## Formic acid on nickel oxide: comments on the two-step rate

The comments below belong to this statement:

> Free oxide sites form formate at rate $k_1p$, and formate decomposes to metal at rate $k_2$. The steady rate per site is
> $$r=\frac{k_1k_2p}{k_1p+k_2},\qquad \theta=\frac{k_1p}{k_1p+k_2},$$
> and the apparent activation energy at fixed pressure is $E_\text{app}=(1-\theta)E_1+\theta E_2$.

Here $p$ is the partial pressure of formic acid and $\theta$ is the fraction of sites that carry formate. The shorthand $a=k_1p$ and $b=k_2$ gives both steps the unit of inverse time.

### Comments on the terms

**On "site".** A site is a fixed position on the surface of the oxide. The model takes one acid molecule per oxide unit:

$$\text{NiO}+\text{HCOOH}\rightarrow\text{Ni(OH)(HCOO)},$$
$$\text{Ni(OH)(HCOO)}\rightarrow\text{Ni}+\text{CO}_2+\text{H}_2\text{O}.$$

The sum is $\text{NiO}+\text{HCOOH}\rightarrow\text{Ni}+\text{CO}_2+\text{H}_2\text{O}$. Each completed cycle therefore removes one oxide unit and consumes one acid molecule.

**On "steady".** If a reduced site stayed metallic, the supply of oxide would run out, and the steady rate would be zero. The statement needs a further premise: when a unit has turned to metal, the next oxide unit is exposed at the same position without delay. A position is then in one of two states, free oxide or formate, and the two fractions add up to 1.

**On "activation energy".** With the gas constant $R$ and $\beta=1/(RT)$, the energies are defined by logarithmic slopes:

$$E_i=-\frac{d\ln k_i}{d\beta},\qquad E_\text{app}=-\left(\frac{\partial\ln r}{\partial\beta}\right)_p .$$

These are molar energies. The definition lets $E_1$ and $E_2$ depend on temperature. Where a later comment takes them as constant, it says so.

### First derivation: a balance of coverages

**The balance.** Free sites, a fraction $1-\theta$, turn into formate at rate $a$. Formate sites, a fraction $\theta$, return to free oxide at rate $b$, because decomposition exposes the next unit. Hence

$$\frac{d\theta}{dt}=a(1-\theta)-b\theta=a-(a+b)\theta .$$

**The approach to the steady state.** From a surface without formate at $t=0$, the solution is

$$\theta(t)=\frac{a}{a+b}\left[1-e^{-(a+b)t}\right].$$

The exponent holds the sum of both rates. The coverage thus settles with the time constant $1/(a+b)$, which is shorter than either $1/a$ or $1/b$. As $t$ grows, $\theta(t)$ tends to $a/(a+b)$, the coverage in the statement.

**The rate.** Metal forms at the rate $b\theta$ per site. In the steady state this equals the rate of formate formation:

$$r=b\theta=\frac{ab}{a+b},\qquad a(1-\theta)=\frac{ab}{a+b}.$$

Substituting $a=k_1p$ and $b=k_2$ gives the stated rate.

**The slope.** At fixed pressure, $da/d\beta=-E_1a$ and $db/d\beta=-E_2b$. The logarithm of the rate is $\ln r=\ln a+\ln b-\ln(a+b)$, so

$$-\frac{d\ln r}{d\beta}=E_1+E_2-\frac{aE_1+bE_2}{a+b}.$$

Collect the two energies separately:

$$E_\text{app}=\frac{b}{a+b}E_1+\frac{a}{a+b}E_2=(1-\theta)E_1+\theta E_2 .$$

The step that is easily skipped is the derivative of the denominator. It turns the sum $E_1+E_2$ into a weighted mean.

### Second derivation: the clock of a single site

**The cycle.** Now follow one position and record its waiting times. In cycle $i$ it waits a time $u_i$ as free oxide and then a time $w_i$ as formate. The pairs $(u_i,w_i)$ are independent from cycle to cycle and share one distribution. For steps with constant rates, the waits have the densities $ae^{-au}$ and $be^{-bw}$, and their means are

$$\tau_1=\int_0^\infty u\,ae^{-au}\,du=\frac1a,\qquad \tau_2=\int_0^\infty w\,be^{-bw}\,dw=\frac1b .$$

The mean duration of a cycle is $\tau=\tau_1+\tau_2$.

**From mean duration to rate.** The mean of a reciprocal is in general not the reciprocal of the mean, so $r=1/\tau$ needs an argument. Let $S_n$ be the time at which cycle $n$ ends, and let $N$ be the number of cycles completed by time $t$. Then $S_N\le t<S_{N+1}$, and division by $N$ gives

$$\frac{S_N}{N}\le\frac tN<\frac{S_{N+1}}{N+1}\,\frac{N+1}{N}.$$

As $t\to\infty$, $N\to\infty$ as well. By the law of large numbers both bounds tend to $\tau$ with probability 1. Therefore $N/t\to1/\tau$, and

$$r=\frac{1}{\tau_1+\tau_2}=\frac{1}{1/(k_1p)+1/k_2}=\frac{k_1k_2p}{k_1p+k_2}.$$

Durations add in a sequence of steps, and rates do not.

**From mean duration to coverage.** The total time spent as formate up to $t$ lies between $w_1+\dots+w_N$ and $w_1+\dots+w_{N+1}$. Divided by $N$, both bounds tend to $\tau_2$. Since $t/N\to\tau$, the fraction of time spent as formate is

$$\frac{\tau_2}{\tau}=\frac{1/b}{1/a+1/b}=\frac{a}{a+b}=\theta .$$

**The slope.** A mean wait is the reciprocal of a rate, so its logarithmic slope has the opposite sign: $d\tau_i/d\beta=E_i\tau_i$ at fixed pressure. Because $\ln r=-\ln\tau$,

$$E_\text{app}=\frac{d\ln\tau}{d\beta}=\frac{\tau_1E_1+\tau_2E_2}{\tau_1+\tau_2}=(1-\theta)E_1+\theta E_2 .$$

Each energy is weighted by the share of the cycle that its step takes up.

### What each route assumes

**Shared premises.** Both routes use equivalent positions, immediate exposure of the next oxide unit, no return of formate to free oxide, and a fixed pressure at the surface. The energy formula also needs the derivatives of $k_1$ and $k_2$ with respect to temperature.

**The coverage route.** It assumes that the rates $a$ and $b$ at a position depend neither on the neighbouring positions nor on the time since the last event. The fraction $\theta$ is read as an average over many positions or as the probability for one. The result for $r$ then needs $d\theta/dt=0$. In return, the route supplies the transient.

**The clock route.** It assumes independent cycles with finite mean waits, and a time long enough to contain many cycles. The shape of the waiting-time distribution does not enter the limit. Suppose that formate decomposes through three successive stages, each with rate $3b$. The mean wait is $3\times1/(3b)=1/b$, and $r$ and $\theta$ keep their values, although the wait is no longer exponential. For such waits, $E_2$ is the logarithmic slope of the mean wait.

### Comments on the changing energy

**Why the weight of $E_2$ is $\theta$.** A high coverage means that a position spends most of its cycle waiting for decomposition. A small relative change of $k_2$ then changes most of the cycle time. In derivatives,

$$\frac{\partial\ln r}{\partial\ln k_1}=1-\theta,\qquad \frac{\partial\ln r}{\partial\ln k_2}=\theta .$$

The limits follow. For $k_1p\ll k_2$ the rate tends to $k_1p$ and the energy to $E_1$. For $k_1p\gg k_2$ they tend to $k_2$ and $E_2$.

**Why the energy falls on heating.** Let $E_1$ and $E_2$ be constant. From $\theta/(1-\theta)=a/b$ it follows that

$$\frac{d\theta}{d\beta}=\theta(1-\theta)(E_2-E_1),$$

$$\frac{dE_\text{app}}{d\beta}=\theta(1-\theta)(E_2-E_1)^2\ge0 .$$

The square removes the order of the two energies. Since $\beta$ decreases on heating, $E_\text{app}$ falls with temperature whenever $E_1\ne E_2$, whichever is larger. In terms of temperature,

$$\frac{dE_\text{app}}{dT}=-\frac{\theta(1-\theta)(E_2-E_1)^2}{RT^2}.$$

**Numbers for a model pad.** Consider a nickel oxide pad at 250 °C under formic acid at 2 kPa. The following kinetic parameters are assumed: $k_1=$ 0.02 kPa⁻¹ s⁻¹ and $k_2=$ 0.06 s⁻¹ at this temperature, with constant energies $E_1=$ 40 kJ/mol and $E_2=$ 110 kJ/mol. The results are those of the model. At another temperature $T'$, each rate constant is multiplied by

$$\exp\left[-\frac{E_i}{R}\left(\frac1{T'}-\frac1T\right)\right].$$

| Temperature (°C) | $\theta$ | $r$ (s⁻¹) | $E_\text{app}$ (kJ/mol) |
|---|---|---|---|
| 200 | 0.785 | 0.00325 | 95.0 |
| 250 | 0.400 | 0.0240 | 68 |
| 300 | 0.141 | 0.0767 | 49.8 |

At 250 °C the apparent energy changes by −0.517 kJ/mol per kelvin. On heating, the coverage falls because $E_2>E_1$: decomposition speeds up more than formate formation does.

**Where the two steps balance.** The waits are equal when $a=b$, which gives $\theta=1/2$ and $E_\text{app}=(E_1+E_2)/2$. With constant energies and the values of $a$ and $b$ at $T$, this happens at the temperature $T_\times$ given by

$$\frac1{T_\times}=\frac1T+\frac{R\ln(b/a)}{E_2-E_1}.$$

For the model pad, $T_\times$ corresponds to 237 °C.

The plot below shows $r$, $k_1p$ and $k_2$ for the model pad on a logarithmic scale against $\beta$, with the pressure fixed at 2 kPa and constant energies $E_1=$ 40 kJ/mol and $E_2=$ 110 kJ/mol. On the hot side, at the left, $r$ approaches $k_1p$, and on the cold side it approaches the steeper line of $k_2$. The two lines cross at $T_\times$, where $r$ is half of either rate.

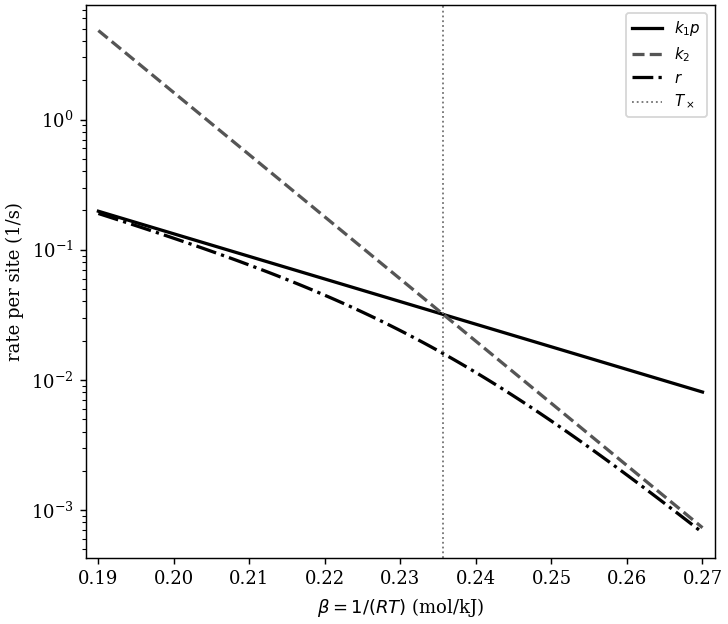

**What a straight line between two temperatures yields.** Integrating the definition of $E_\text{app}$ at fixed pressure from $\beta_\text{hot}$ to $\beta_\text{cold}$ gives

$$\frac{\ln(r_\text{hot}/r_\text{cold})}{\beta_\text{cold}-\beta_\text{hot}}
=\frac{1}{\beta_\text{cold}-\beta_\text{hot}}\int_{\beta_\text{hot}}^{\beta_\text{cold}}E_\text{app}\,d\beta .$$

The two-point energy is thus the mean of $E_\text{app}$ over $\beta$. Between the outer rows of the table it is 71.2 kJ/mol, which is larger than the local value at 250 °C.

### Comments on pressure

**Coverage from the reaction order.** At fixed temperature the order in acid pressure is

$$n=\frac{\partial\ln r}{\partial\ln p}=\frac{k_2}{k_1p+k_2}=1-\theta .$$

The energy can therefore be written as $E_\text{app}=nE_1+(1-n)E_2$. The order and the energy change together because both follow the same coverage.

**Doubling the pressure.** The rate is multiplied by

$$\rho=\frac{2(a+b)}{2a+b}=\frac{2}{1+\theta},\qquad\text{so}\qquad \theta=\frac2\rho-1 .$$

Two rates at one temperature thus determine the coverage at the lower pressure. In the model at 250 °C, $\rho=$ 1.43. The coverage rises to $2\theta/(1+\theta)=$ 0.571, and the apparent energy rises to 80 kJ/mol. Neither $E_1$ nor $E_2$ has changed.

**Fixed pressure or fixed density.** In a closed volume with a fixed molar density $n_g$ of acid, the ideal gas law gives $p=n_gRT$. The formation rate $a=k_1p$ then gains a factor $T$, whose slope is $-d\ln T/d\beta=RT$. The apparent energy at fixed density becomes

$$E_\text{app}^{(n_g)}=(1-\theta)(E_1+RT)+\theta E_2 .$$

The additional term $(1-\theta)RT$ is 2.61 kJ/mol for the model pad at 250 °C.

### Comments on the two remaining premises

**If formate can return to free oxide.** Let the return have rate $k_{-1}$ and energy $E_{-1}$, and write $D=k_1p+k_2+k_{-1}$. The balance $k_1p(1-\theta)=(k_2+k_{-1})\theta$ gives $\theta=k_1p/D$ and $r=k_1k_2p/D$. Differentiation of $\ln r$ yields

$$E_\text{app}=(1-\theta)E_1+\theta E_2+\frac{k_{-1}}{D}(E_2-E_{-1}).$$

The last term vanishes for $k_{-1}=0$, and the statement is recovered. It also vanishes for $E_{-1}=E_2$, because the share of formate that decomposes then does not depend on temperature.

**If the oxide is finite.** Let a position have $L$ oxide units beneath it, reduced one after another from an initially free surface. The mean time to clear them is

$$\langle t_L\rangle=L\left(\frac1{k_1p}+\frac1{k_2}\right)=\frac Lr .$$

This holds without a steady state, since means add for any number of cycles. For independent exponential waits the variances add too, and the standard deviation is

$$\sigma_L=\sqrt{L\left(\frac1{(k_1p)^2}+\frac1{k_2^2}\right)} .$$

With an assumed $L=$ 10, the model pad at 250 °C has $\langle t_L\rangle=$ 417 s and $\sigma_L=$ 95.0 s. At the mean clearing time, some positions are already metal while others still hold oxide. The relative spread $\sigma_L/\langle t_L\rangle$ falls as $1/\sqrt L$.